\textbf{Question.} A sheet of holes is released at time $t=0$ at one face of a thermal SiO$_2$ gate oxide of thickness $L$ and drifts to the opposite contact. All readings below are made up for this exercise. The temperature is $T=$ 300 K. Sample A has $L=$ 100 nm and a uniform field $F=$ 0.03 V/nm. Its current density $j$ is

\begin{center}
\begin{tabular}{lcccc}
$t$ & 0.1 $\mu$s & 3 $\mu$s & 1 ms & 30 ms\\
$j$ & 210 $\mu$A/cm$^2$ & 38.3 $\mu$A/cm$^2$ & 37.3 nA/cm$^2$ & 0.235 nA/cm$^2$
\end{tabular}
\end{center}

Separate runs give the transit time $t_T$, defined as the crossing of the two extrapolated power laws: $t_1=$ 18.5 $\mu$s for sample A, $t_2=$ 7.35 $\mu$s for sample A at the doubled field $2F$, and $t_3=$ 72.0 $\mu$s at field $F$ for thickness $L_3=$ 200 nm. Independent relative standard errors are $\delta_j=$ 2\% for each current and $\delta_t=$ 3\% for each transit time; other inputs are free of error.

\textbf{Model.} Waiting times between hops have the density $\psi(t)\to\alpha\tau^\alpha t^{-1-\alpha}/\Gamma(1-\alpha)$ at $t\gg\tau$, with $0<\alpha<1$, independent of field. Hops go one plane spacing $a$ forward or backward, with probabilities in the ratio $\exp(qFa/k_BT)$, where $q$ is the elementary charge. The displacement after $n$ hops is replaced by its mean $nl$. Space charge and hole loss are left out. Find $\alpha$, $a$ and $\tau$ with their standard errors.

\textbf{(a) Current and transit time [6 marks].} The Laplace transform of the density is $\tilde\psi(s)\simeq1-(s\tau)^\alpha$ for $s\tau\ll1$. The flux through $x=nl$ has the transform $\tilde\psi^n\simeq\exp[-(x/l)(s\tau)^\alpha]$ for $L\gg l$. By the Ramo theorem, $j$ is the released charge per area $Q$ times the flux averaged over $0<x<L$:
\begin{equation}
\frac{\tilde j(s)}{Q}=\frac{1-e^{-(st_0)^\alpha}}{(st_0)^\alpha},\qquad t_0=\tau\left(\frac{L}{l}\right)^{1/\alpha}.
\end{equation}
Large and small $st_0$ give, with $u=t/t_0$,
\begin{equation}
\frac{jt_0}{Q}\to\frac{u^{-(1-\alpha)}}{\Gamma(\alpha)}\ (u\ll1),\qquad
\frac{jt_0}{Q}\to\frac{\alpha\,u^{-(1+\alpha)}}{2\Gamma(1-\alpha)}\ (u\gg1).
\end{equation}
The logarithmic slopes sum to $-2$. Equating the two laws gives
\begin{equation}
t_T=g\,\tau\left(\frac{L}{l}\right)^{1/\alpha},\qquad g=\left[\frac{\Gamma(1+\alpha)}{2\Gamma(1-\alpha)}\right]^{1/(2\alpha)}.
\end{equation}

\textbf{(b) Exponent [4 marks].} The early and late pairs of readings give the slopes $s_-=$ −0.500 and $s_+=$ −1.49. Their sum, −1.99, agrees with $-2$ within its standard error 0.012. Both pairs span the same time ratio $\rho=$ 30, so
\begin{equation}
\alpha=\frac{s_--s_+}{2},\qquad \sigma_\alpha=\frac{\delta_j}{\ln\rho}.
\end{equation}
Hence $\alpha=$ 0.495 $\pm$ 0.006. The thickness pair gives independently
\begin{equation}
\alpha_L=\frac{\ln(L_3/L)}{\ln(t_3/t_1)},\qquad \sigma_{\alpha_L}=\frac{\sqrt2\,\alpha_L^2\,\delta_t}{\ln(L_3/L)},
\end{equation}
that is, 0.510 $\pm$ 0.016, which agrees within the combined standard error.

\textbf{(c) Hop distance [5 marks].} The hop probabilities give $l(F)=a\tanh y$ with $y=qFa/(2k_BT)$. Put $b=\tanh y$ and $\lambda=\ln(t_1/t_2)$. Then
\begin{equation}
r=\frac{l(2F)}{l(F)}=e^{\alpha\lambda}=\frac{2}{1+b^2},\qquad b=\sqrt{\frac2r-1}.
\end{equation}
The readings give $r=$ 1.58, $b=$ 0.516 and $y=$ 0.572. Differentiation gives
\begin{equation}
\sigma_{\ln r}^2=\lambda^2\sigma_\alpha^2+2\alpha^2\delta_t^2,\qquad
\frac{\sigma_a}{a}=\frac{\sigma_{\ln r}}{2yb(r-1)}.
\end{equation}
Hence $a=2k_BTy/(qF)=$ 0.99 $\pm$ 0.06 nm.

In linear response, $y\ll1$, $l\propto F$ and $t_T\propto(L/F)^{1/\alpha}$. That would require $r=2$; the inferred $\ln r$ lies 11 standard errors below $\ln2$. The field therefore enters here through $l(F)$.

\textbf{(d) Time scale [5 marks].} With $l=ab=$ 0.509 nm,
\begin{equation}
\tau=\frac{t_1}{g}\left(\frac{l}{L}\right)^{1/\alpha}.
\end{equation}
Since $l$ depends on the same data, errors must be carried back to $t_1$, $t_2$ and $\alpha$. Let $\kappa=-d\ln l/d\ln r$ and let $\Psi$ be the digamma function:
\begin{equation}
\kappa=\frac{1/y+(1-b^2)/b}{2b(r-1)},
\end{equation}
\begin{equation}
D_\alpha=\frac{\partial\ln\tau}{\partial\alpha}=\frac{\ln(L/l)}{\alpha^2}-\frac{\kappa\lambda}{\alpha}+\frac{\ln g}{\alpha}-\frac{\Psi(1+\alpha)+\Psi(1-\alpha)}{2\alpha},
\end{equation}
\begin{equation}
\left(\frac{\sigma_\tau}{\tau}\right)^2=\left[(1-\kappa)^2+\kappa^2\right]\delta_t^2+D_\alpha^2\sigma_\alpha^2.
\end{equation}
Here $\kappa=$ 5.30 and $D_\alpha=$ 10.8, so $\tau=$ 1.7 $\pm$ 0.4 ns. The transit-time errors contribute more to $\sigma_\tau$ than the error of $\alpha$.

\textbf{(e) Check of the power laws [2 marks].} Inverting the transform along the negative $s$ axis gives
\begin{equation}
\frac{jt_0}{Q}=\frac1\pi\int_0^\infty e^{-pu}\,\frac{\sin\pi\alpha-e^{-p^\alpha\cos\pi\alpha}\sin(\pi\alpha+p^\alpha\sin\pi\alpha)}{p^\alpha}\,dp .
\end{equation}
With the inferred parameters, this integral agrees with the power laws within $\delta_j$ at 3 $\mu$s and 1 ms, the readings nearest the transit. The earliest reading lies at 58 $\tau$, consistent with the premise $t\gg\tau$.

The current density $j$ of sample A is plotted against time for $L=$ 100 nm, $F=$ 0.03 V/nm, $\alpha=$ 0.495 and $t_T=$ 18.5 $\mu$s, with $Q$ chosen so that the early power law passes through the reading at 3 $\mu$s. The full integral joins the two power laws smoothly and runs below their corner at $t_T$, while the four readings lie on the straight branches on either side.

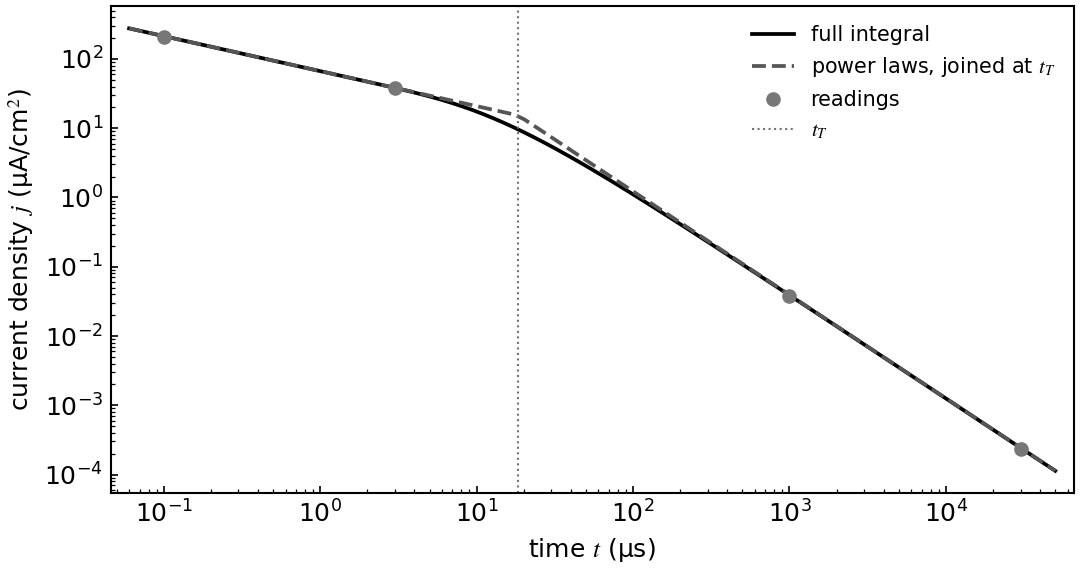

